## Why the best dose stops short of saturation

**Student:** The precursor pulse in atomic layer deposition is self-limiting. Why would I end it before the surface is full?

**Lecturer:** Because a longer pulse also lengthens the cycle. Throughput is growth divided by time, and waiting raises both. Let the pulse last $t$, let the surface take up precursor with rate constant $k$, and let everything else in the cycle take a fixed time $t_0$. The growth rate is then greatest when $x=kt$ satisfies

$$e^{x}=1+x+kt_0 .$$

At that dose a fraction $e^{-x}$ of the full growth per cycle is missing.

**Student:** I want the model before I argue with the equation.

**Lecturer:** Take a model Al₂O₃ process for a gate oxide. Each cycle has an aluminium precursor pulse, a purge, an oxidant pulse and a second purge. At the start of every precursor pulse all surface sites are ready. Each ready site reacts with the same probability per unit time $k$, whatever its neighbours have done. The ready fraction $u$ therefore obeys

$$\frac{du}{dt}=-ku,\qquad u(0)=1,\qquad u(t)=e^{-kt}.$$

The oxidant pulse completes the growth on every site that reacted. If a full surface gives growth $G$ per cycle, a pulse of length $t$ gives

$$g(t)=G\left(1-e^{-kt}\right).$$

The cycle lasts $t+t_0$, so the growth rate averaged over a cycle is

$$R(t)=\frac{G\left(1-e^{-kt}\right)}{t+t_0}.$$

I call $e^{-kt}$ the unsaturated fraction.

**Student:** That has three parameters. Which of them matter for the best dose?

**Lecturer:** One combination does. Put $x=kt$ and $a=kt_0$, with $a>0$. Then

$$R=Gk\,r(x),\qquad r(x)=\frac{1-e^{-x}}{x+a}.$$

The factor $Gk$ doesn't depend on the dose, so the best $x$ depends on $a$ alone.

## First derivation: the sign of the slope

**Student:** Then differentiate $r$ and set the result to zero. But a zero slope could be a minimum, or one of several maxima.

**Lecturer:** So we follow the sign of the slope over the whole range $x\ge 0$. The quotient rule gives

$$r'(x)=\frac{e^{-x}(x+a)-\left(1-e^{-x}\right)}{(x+a)^2}.$$

Take $e^{-x}$ out of the numerator:

$$r'(x)=\frac{e^{-x}}{(x+a)^2}\,F(x),\qquad F(x)=1+x+a-e^{x}.$$

The prefactor is positive, so the slope has the sign of $F$.

**Student:** And how many times does $F$ change sign?

**Lecturer:** Once. At the start $F(0)=a>0$. For $x>0$ the derivative $F'(x)=1-e^{x}$ is negative, so $F$ falls steadily. For large $x$ the exponential outgrows the linear terms and $F$ tends to $-\infty$. Hence $F$ has one zero $x_*>0$, given by

$$e^{x_*}=1+x_*+a .$$

The rate rises for $x<x_*$ and falls for $x>x_*$. The zero is therefore the single global maximum.

**Student:** What is the rate there?

**Lecturer:** Use the condition to rewrite the growth:

$$1-e^{-x_*}=e^{-x_*}\left(e^{x_*}-1\right)=e^{-x_*}(x_*+a).$$

Divide by $x_*+a$ to get $r(x_*)=e^{-x_*}$, so

$$R_{\max}=Gk\,e^{-x_*}.$$

This has a direct reading. During the pulse, growth is being earned at the momentary rate $g'(t)=Gk\,e^{-kt}$. At the optimum this momentary rate equals the average rate of the whole cycle. Before that point another instant of dosing earns more than the average and lifts it. After that point it earns less and lowers it.

## Numbers for the model process

**Student:** Show me that the optimum isn't absurdly short.

**Lecturer:** Let the assumed rate constant be $k=$ 20 per second and the overhead $t_0=$ 5 s. Then $a=$ 100, and the root is $x_*=$ 4.660. The best dose lasts 0.233 s. The unsaturated fraction is 0.946 %.

With an assumed full growth per cycle of 0.1 nm, the greatest rate is 0.0189 nm/s. Since $1-e^{-x}<1$ and $t+t_0>t_0$, no dose can reach the rate $G/t_0$. The optimum attains 94.6 % of that bound.

**Student:** Compare it with doses I might choose by instinct.

**Lecturer:** The last column is $r(x)/r(x_*)$, the rate relative to the best one.

| Dose (s) | Unsaturated fraction | Relative rate |
|---|---|---|
| 0.1 | 0.135 | 0.896 |
| 0.233 | 0.00946 | 1 |
| 0.5 | 4.54 × 10⁻⁵ | 0.961 |
| 1 | 2.06 × 10⁻⁹ | 0.881 |

The first row loses growth in each cycle. The last two rows gain growth, but pay more for it in time.

The growth rate climbs steeply to its maximum at 0.233 s and then declines slowly, while the growth per cycle levels off towards its full value. Both are plotted against the dose for $k=$ 20 per second and $t_0=$ 5 s, the rate as a fraction of $R_{\max}$ and the growth per cycle as a fraction of $G$.

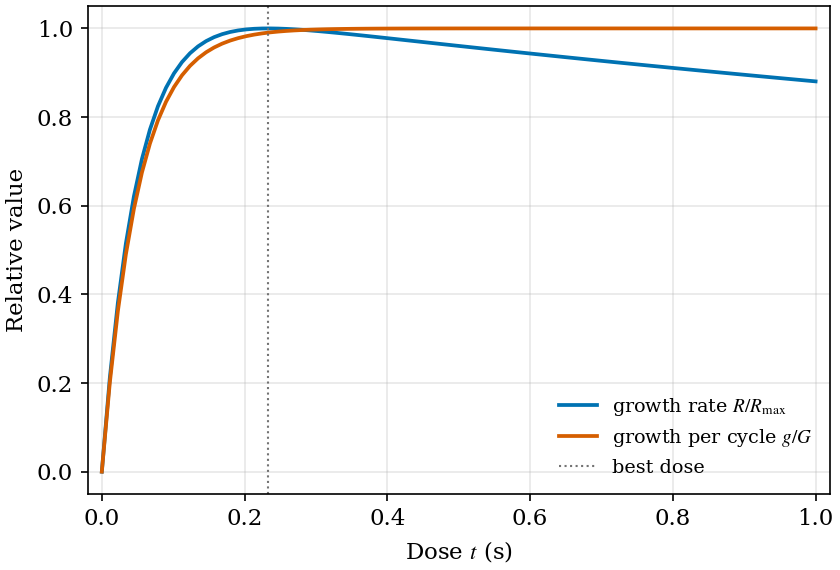

**Student:** Suppose my specification allows an unsaturated fraction of at most 0.001. Must I give up much throughput?

**Lecturer:** Call the permitted fraction $q$. The shortest dose that meets it has $x=-\ln q$. This lies beyond $x_*$ here, where the rate falls with dose, so it is also the fastest dose that meets the specification. Its relative rate is

$$\frac{R}{R_{\max}}=\frac{(1-q)\,e^{x_*}}{a-\ln q}.$$

For your $q$ the loss is 1.27 % of the greatest rate.

**Student:** And if my valve timing is a little off?

**Lecturer:** Expand around the maximum. Since $F(x_*)=0$, the second derivative keeps one term:

$$r''(x_*)=\frac{e^{-x_*}F'(x_*)}{(x_*+a)^2}=\frac{e^{-x_*}\left(1-e^{x_*}\right)}{(x_*+a)^2}=-\frac{e^{-x_*}}{x_*+a}.$$

The last step uses $e^{x_*}-1=x_*+a$. For a deviation $\delta=x-x_*$, the relative loss to second order is

$$\frac{\delta^2}{2(x_*+a)}.$$

A dose that is 10 % too long loses 0.10 % by this formula and 0.089 % by direct evaluation of $r$.

## Second derivation: a bound without a slope

**Student:** You've used the same derivative for everything. If you slipped there, the whole argument falls.

**Lecturer:** Then forget the slope of $r$. We return to $r(x)=(1-e^{-x})/(x+a)$ and look for a ceiling that no dose can exceed. The tool is the inequality

$$e^{y}\ge 1+y\quad\text{for real }y,$$

with equality at $y=0$ and nowhere else.

**Student:** Prove it. I don't want a hidden gap.

**Lecturer:** Integration by parts gives

$$\int_0^{y}(y-v)\,e^{v}\,dv=e^{y}-1-y .$$

For $y>0$ the integrand is positive between the limits. For $y<0$ the integrand is negative there, but the integral runs backwards, so its value is again positive. At $y=0$ it vanishes. That proves the inequality and its equality case.

Now choose any number $s>0$ and put $y=s-x$:

$$e^{s-x}\ge 1+s-x .$$

Multiply by $e^{-s}$ and subtract both sides from 1. The inequality turns round:

$$1-e^{-x}\le 1-e^{-s}(1+s-x)=e^{-s}\left[x+\left(e^{s}-1-s\right)\right].$$

**Student:** The right side is a straight line in $x$. How does that bound a ratio?

**Lecturer:** It does so as soon as the square bracket matches the cycle time, which in our units is $x+a$. We're free to choose $s$, so choose it to satisfy

$$e^{s}-1-s=a .$$

The bound becomes

$$1-e^{-x}\le e^{-s}(x+a).$$

Divide by the positive number $x+a$:

$$r(x)\le e^{-s},\qquad\text{with equality at }x=s\text{ and nowhere else}.$$

The greatest rate is $Gk\,e^{-s}$, and it is reached at $kt=s$. The condition on $s$ is $e^{s}=1+s+kt_0$, which is the stated result.

**Student:** You chose $s$ as if such a number existed.

**Lecturer:** It does. The function $e^{s}-1-s$ is continuous and vanishes at $s=0$. For $s>0$ the integral formula, with $e^{v}>1$ inside, gives

$$e^{s}-1-s=\int_0^{s}(s-v)\,e^{v}\,dv>\int_0^{s}(s-v)\,dv=\frac{s^2}{2}.$$

At $s=\sqrt{2a}$ the function therefore exceeds $a$. By the intermediate value theorem it equals $a$ somewhere between $0$ and $\sqrt{2a}$.

**Student:** Could there be two such numbers?

**Lecturer:** Suppose $s$ and $s'$ both satisfied the condition and differed. The bound built from $s$ would give $r(s')<e^{-s}$, while equality in the bound built from $s'$ gives $r(s')=e^{-s'}$. Hence $e^{-s'}<e^{-s}$. Exchange the two roles and you get $e^{-s}<e^{-s'}$. The two statements contradict each other, so $s$ is unique.

**Student:** Does this route give me anything the first one didn't?

**Lecturer:** It settles a question that the first route left out. Could a schedule with unequal doses be faster than one repeated dose? Let cycle $i$ have dose $x_i=kt_i$, and let the run have $N$ cycles and total time $T$. Then

$$\sum_{i=1}^{N}(x_i+a)=kT .$$

Apply the bound to each cycle and add. The film thickness $H$ obeys

$$H=G\sum_{i=1}^{N}\left(1-e^{-x_i}\right)\le G\,e^{-s}\sum_{i=1}^{N}(x_i+a)=Gk\,e^{-s}\,T .$$

Equality requires $x_i=s$ in every cycle. Mixing short and long doses can't beat the repeated optimum.

**Student:** Give me a number for a mixed schedule.

**Lecturer:** Alternate doses of 0.1 s and 0.5 s, one below the optimum and one above it. In the model process the average rate is 92.9 % of the greatest one.

## How much stays unsaturated?

**Student:** I still dislike the missing fraction. Can't I make it vanish by choosing better equipment?

**Lecturer:** Not with a finite $a$. The condition itself gives

$$e^{-x_*}=\frac{1}{1+x_*+a},$$

which is positive for every finite $a$. We can also enclose the root. Since $x_*>0$, the condition gives $e^{x_*}>1+a$. The second derivation gave the upper limit. Together,

$$\ln(1+a)<x_*<\sqrt{2a}.$$

From the left side, $e^{-x_*}<1/(1+a)$, so the unsaturated fraction tends to zero as $a\to\infty$. From the right side, $x_*\to0$ as $a\to0$, so the fraction then tends to one.

**Student:** So a faster purge makes the best dose less complete? That sounds backwards.

**Lecturer:** It follows from the root. The function $e^{x}-1-x$ increases for $x>0$, because its derivative $e^{x}-1$ is positive. A smaller $a$ therefore means a smaller $x_*$ and a larger unsaturated fraction. When starting a new cycle costs little time, you can afford to abandon the slow end of the uptake. At the same assumed $k$:

| Overhead (s) | Best dose (s) | Unsaturated fraction |
|---|---|---|
| 0.5 | 0.131 | 0.0735 |
| 5 | 0.233 | 0.00946 |
| 50 | 0.346 | 9.92 × 10⁻⁴ |

**Student:** What if the overhead is zero?

**Lecturer:** Then $r(x)=(1-e^{-x})/x$. Our inequality with $y=-x$ gives $1-e^{-x}<x$ for $x>0$, so $r(x)<1$. As $x\to0$, $r(x)\to1$. The rate approaches $Gk$ for ever shorter doses, but no positive dose attains it. That is why I required $a>0$.

## Getting $k$ from an in situ measurement

**Student:** Everything hangs on $k$. How do I get it from the growing film?

**Lecturer:** Suppose a microbalance records the mass gained over a full cycle, and this gain is proportional to $g(t)$. Let the gains be $m_1$, $m_2$ and $m_3$ for doses $t_1$, $2t_1$ and $3t_1$. Then

$$\frac{m_2}{m_1}=\frac{1-e^{-2kt_1}}{1-e^{-kt_1}}=1+e^{-kt_1},$$

and therefore

$$k=-\frac{1}{t_1}\ln\left(\frac{m_2}{m_1}-1\right).$$

The unknown factor between mass and thickness cancels. The third reading tests the exponential law, which requires

$$\frac{m_3-m_2}{m_2-m_1}=\frac{m_2-m_1}{m_1}=e^{-kt_1}.$$

If error-free readings break this equality, the exponential law is false for that process.

**Student:** And if I get $k$ wrong by a factor of two?

**Lecturer:** Keep the dose of 0.233 s, computed for 20 per second. If the true constant is an assumed 10 per second, you lose 5.11 % of the rate that the correct optimum would give. If it is an assumed 40 per second, you lose 1.44 %. For these values the slower surface is the more expensive mistake.

## What each route assumes

**Student:** Now separate the premises. What do both derivations need?

**Lecturer:** They share the model:

- Every precursor pulse starts with all sites ready, and $G$ is the same in every cycle.
- Ready sites react independently with one constant $k$, which gives the exponential law.
- The oxidant pulse completes the growth on all reacted sites.
- The overhead $t_0$ is positive and doesn't depend on the precursor dose.

**Student:** And separately?

**Lecturer:** The first route assumes that every cycle has the same dose. It also needs $r$ to be differentiable, and it uses the sign of $r'$ over the whole range to establish a global maximum.

The second route never differentiates the rate. It needs the inequality $e^{y}\ge1+y$ with its equality case, and the continuity of $e^{s}-1-s$ to guarantee that $s$ exists. It allows a different dose in each cycle, provided each pulse still starts with all sites ready.

**Student:** Then let me attack the shared part. Does maximum throughput leave sites empty for any self-limiting reaction?

**Lecturer:** No. That conclusion depends on the uptake law. Replace the uptake by a model law that rises linearly and then stops:

$$g=Gx\ \text{ for }0\le x\le1,\qquad g=G\ \text{ for }x>1 .$$

On the rising part the rate is proportional to $x/(x+a)$, whose derivative $a/(x+a)^2$ is positive. Beyond $x=1$ the rate is proportional to $1/(x+a)$, which falls. The maximum sits at $x=1$, where the surface is full and the unsaturated fraction is zero.

**Student:** So both laws are self-limiting, but they give different advice.

**Lecturer:** Yes. The linear law earns growth at a constant rate until the last site is taken, so stopping early gains nothing. Under the exponential law the earning rate sinks towards zero while the surface is still incomplete. It must therefore fall to the cycle average at a finite time, and that time is the optimal dose.